# Two spin currents and the failure of Matthiessen's rule

**Lecturer:** Take a ferromagnetic metal in a steady field $E$. Its carriers have charge $q$ and mass $m$. Call the majority spin $u$ and the minority spin $d$, and let each spin direction hold the same carrier density $n$. A carrier of spin $s$ loses its drift momentum at the rate $1/\tau_s$. It flips its spin at the rate $1/\tau_{ud}$ and takes its momentum along into the other channel.

## Problem 1: From momentum balance to resistivity

Define $\rho_s=m/(nq^2\tau_s)$ and $\rho_{ud}=m/(nq^2\tau_{ud})$. Find the total resistivity $\rho$.

**Solution.**

**Lecturer:** With drift velocities $v_u$ and $v_d$, the steady balance for spin $u$ is

$$0=qE-\frac{m v_u}{\tau_u}-\frac{m(v_u-v_d)}{\tau_{ud}} .$$

The balance for $d$ follows by exchanging the labels. Insert $J_s=nqv_s$ and divide by $q$:

$$E=\rho_uJ_u+\rho_{ud}(J_u-J_d),\qquad E=\rho_dJ_d+\rho_{ud}(J_d-J_u).$$

The determinant of this pair is $K=\rho_u\rho_d+\rho_{ud}(\rho_u+\rho_d)$, and the solution is

$$J_u=\frac{\rho_d+2\rho_{ud}}{K}E,\qquad J_d=\frac{\rho_u+2\rho_{ud}}{K}E .$$

Since $\rho=E/(J_u+J_d)$,

$$\boxed{\rho=\frac{\rho_u\rho_d+\rho_{ud}(\rho_u+\rho_d)}{\rho_u+\rho_d+4\rho_{ud}}}$$

**Student:** The flip terms cancel when I add the two momentum balances. Why do they appear in $\rho$ at all?

**Lecturer:** Because they change how the current is divided. Subtract the two solutions: $J_u-J_d=(\rho_d-\rho_u)E/K$. At fixed $E$, a larger $\rho_{ud}$ makes $K$ larger and the difference smaller. The next problem shows what that does to $\rho$.

## Problem 2: What mixing does

Write $S=\rho_u+\rho_d$ and $D=\rho_u-\rho_d$. Express $\rho$ through $S$, $D$ and $\rho_{ud}$, and find its limits for no mixing and for strong mixing.

**Solution.**

**Lecturer:** Use $4\rho_u\rho_d=S^2-D^2$ in the numerator:

$$\rho=\frac{S^2-D^2+4\rho_{ud}S}{4(S+4\rho_{ud})}=\frac S4-\frac{D^2}{4(S+4\rho_{ud})} .$$

The subtracted term shrinks as $\rho_{ud}$ grows, so mixing raises $\rho$ whenever $\rho_u\ne\rho_d$. The limits are

$$\rho\to\frac{\rho_u\rho_d}{\rho_u+\rho_d}\quad(\rho_{ud}\to0),\qquad \rho\to\frac{\rho_u+\rho_d}{4}\quad(\rho_{ud}\to\infty).$$

**Student:** If independent scatterers add their rates, shouldn't their resistivities add too?

**Lecturer:** Within one channel they do. In the strong-mixing limit the total is linear in the channel resistivities, so there the totals add as well. Without mixing, $D^2/S$ is not linear, and we can compute what that costs.

## Problem 3: The deviation for two solutes

Set $\rho_{ud}=0$. Solutes $A$ and $B$, each alone in the host, give total resistivities $\rho_A$ and $\rho_B$ and ratios $\alpha_i=\rho_{id}/\rho_{iu}$. With both present, let the scattering rates add in each channel. Find $\Delta\rho=\rho_{AB}-\rho_A-\rho_B$.

**Solution.**

**Lecturer:** First recover the channels from the totals. For one solute, $\rho_i=\rho_{iu}\alpha_i/(1+\alpha_i)$, hence

$$\rho_{iu}=\frac{1+\alpha_i}{\alpha_i}\rho_i,\qquad \rho_{id}=(1+\alpha_i)\rho_i,$$

$$S_i=\frac{(1+\alpha_i)^2}{\alpha_i}\rho_i,\qquad \frac{D_i}{S_i}=\frac{1-\alpha_i}{1+\alpha_i}.$$

Both $S$ and $D$ add when the solutes are combined. The terms $S/4$ therefore cancel in $\Delta\rho$:

$$\Delta\rho=\frac14\left[\frac{D_A^2}{S_A}+\frac{D_B^2}{S_B}-\frac{(D_A+D_B)^2}{S_A+S_B}\right]
=\frac{S_AS_B}{4(S_A+S_B)}\left(\frac{D_A}{S_A}-\frac{D_B}{S_B}\right)^2 .$$

The bracket equals $2(\alpha_B-\alpha_A)/[(1+\alpha_A)(1+\alpha_B)]$. Inserting it together with $S_A$ and $S_B$ gives

$$\boxed{\Delta\rho=\frac{(\alpha_A-\alpha_B)^2\rho_A\rho_B}{(1+\alpha_A)^2\alpha_B\rho_A+(1+\alpha_B)^2\alpha_A\rho_B}}$$

**Student:** Could a clever pair of solutes make it negative?

**Lecturer:** Not under these premises: the numerator is a square times positive factors, and the denominator is positive. For two solutes that are both present, $\Delta\rho$ vanishes when $\alpha_A=\alpha_B$ and is positive otherwise.

## Problem 4: The largest relative deviation

Hold $\rho_0=\rho_A+\rho_B$ fixed and let $x=\rho_A/\rho_0$, with $0<x<1$. Maximise $\Delta\rho/\rho_0$ for $\alpha_A>\alpha_B$.

**Solution.**

**Lecturer:** Put $P=\alpha_B(1+\alpha_A)^2$ and $Q=\alpha_A(1+\alpha_B)^2$. Then

$$\frac{\Delta\rho}{\rho_0}=\frac{(\alpha_A-\alpha_B)^2}{P/(1-x)+Q/x}.$$

By the Cauchy–Schwarz inequality the denominator is at least $(\sqrt P+\sqrt Q)^2$, with equality at $x^*=\sqrt Q/(\sqrt P+\sqrt Q)$. Since $\sqrt P+\sqrt Q=(\sqrt{\alpha_A}+\sqrt{\alpha_B})(1+\sqrt{\alpha_A\alpha_B})$,

$$\left.\frac{\Delta\rho}{\rho_0}\right|_{\max}=\left(\frac{\sqrt{\alpha_A}-\sqrt{\alpha_B}}{1+\sqrt{\alpha_A\alpha_B}}\right)^2 .$$

**Student:** Can a "deviation" be larger than the sum it deviates from?

**Lecturer:** That requires $\sqrt{\alpha_A}\,(1-\sqrt{\alpha_B})>1+\sqrt{\alpha_B}$. It is impossible for $\alpha_B\ge1$. For $\alpha_B<1$ it means

$$\alpha_A>\left(\frac{1+\sqrt{\alpha_B}}{1-\sqrt{\alpha_B}}\right)^2 ,$$

and the right side exceeds 1. The two solutes must therefore lie on opposite sides of $\alpha=1$.

## Problem 5: Nickel with cobalt and chromium

Model a nickel host at 4 K with cobalt as $A$ and chromium as $B$. Assume $\alpha_A=$ 20, $\alpha_B=$ 0.4, and 10 Ω nm for $\rho_A$ and 10 Ω nm for $\rho_B$. Leave out phonon scattering and, at first, spin mixing. Find $\Delta\rho$, the effect of an assumed mixing resistivity of 5 Ω nm, and the split that maximises $\Delta\rho/\rho_0$ without mixing.

**Solution.**

**Student:** What entitles you to two different spin channels here?

**Lecturer:** The temperature lies below nickel's Curie temperature of 627.5 K (compiled value, M. Pajda 2001), so the host is ferromagnetic. That the dilute alloys keep this order is a premise of the model. Problem 3 then gives the channels, in Ω nm:

| Model alloy | $\rho_u$ | $\rho_d$ | $\rho$ without mixing |
|---|---:|---:|---:|
| Ni with Co | 10.5 | 210 | 10.0 |
| Ni with Cr | 35.0 | 14.0 | 10.0 |
| Ni with both | 45.5 | 224 | 37.8 |

The Matthiessen sum is 20.0 Ω nm, so $\Delta\rho=$ 17.8 Ω nm. The boxed formula gives the same value. The deviation is larger than the resistivity of either solute alone.

**Student:** Where does the extra resistance come from, if no scatterer was added beyond the two?

**Lecturer:** Look at the current share of spin $u$, which is $\rho_d/(\rho_u+\rho_d)$. With cobalt alone it is 0.952. Chromium adds more resistivity to that channel than to the other, and the share falls to 0.831. The low-resistance path that cobalt left open is partly closed by chromium.

**Student:** And if the spins do mix?

**Lecturer:** Keep the channel resistivities of the table and put the same $\rho_{ud}$ into all three alloys. Problem 1 gives 13.8 Ω nm with cobalt, 10.7 Ω nm with chromium and 39.9 Ω nm with both. The deviation is now 15.5 Ω nm, smaller than without mixing. All three resistivities rose, but the two single-solute values together rose by more than that of the combined alloy.

For the best split without mixing, Problem 4 gives $x^*=$ 0.320 and a maximum $\Delta\rho/\rho_0$ of 1.01. The threshold for exceeding the Matthiessen sum is $\alpha_A=$ 19.7 at this $\alpha_B$, and the assumed cobalt ratio lies above it. At the best split, the model alloy therefore has more than twice the resistivity that Matthiessen's rule assigns to it.

$x=\rho_A/\rho_0$ runs along the horizontal axis of the plot, which shows $\Delta\rho/\rho_0$ without mixing at fixed $\alpha_A=$ 20 for three values of $\alpha_B$. The curve for the assumed chromium ratio, $\alpha_B=$ 0.4, peaks at the marked $x^*$, where solute $A$ contributes less than half of $\rho_0$. Bringing $\alpha_B$ closer to $\alpha_A$ lowers the deviation at every split between the two ends.

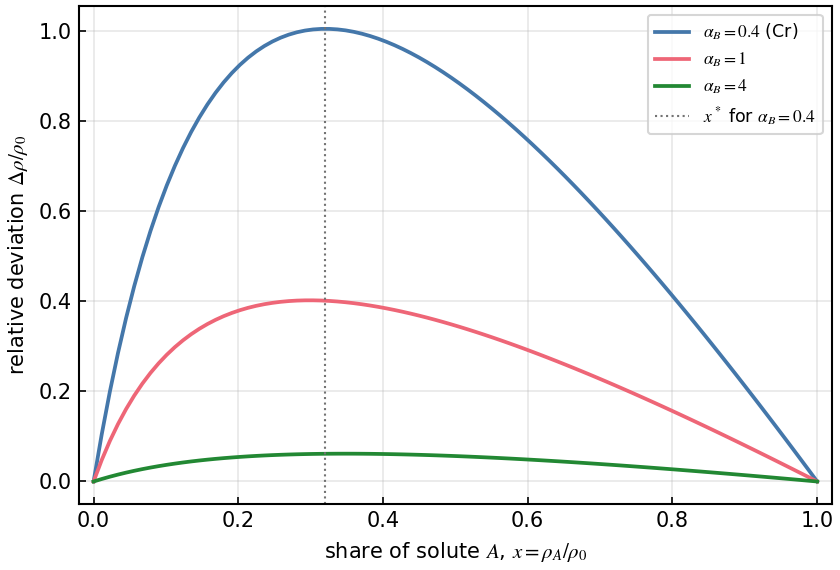

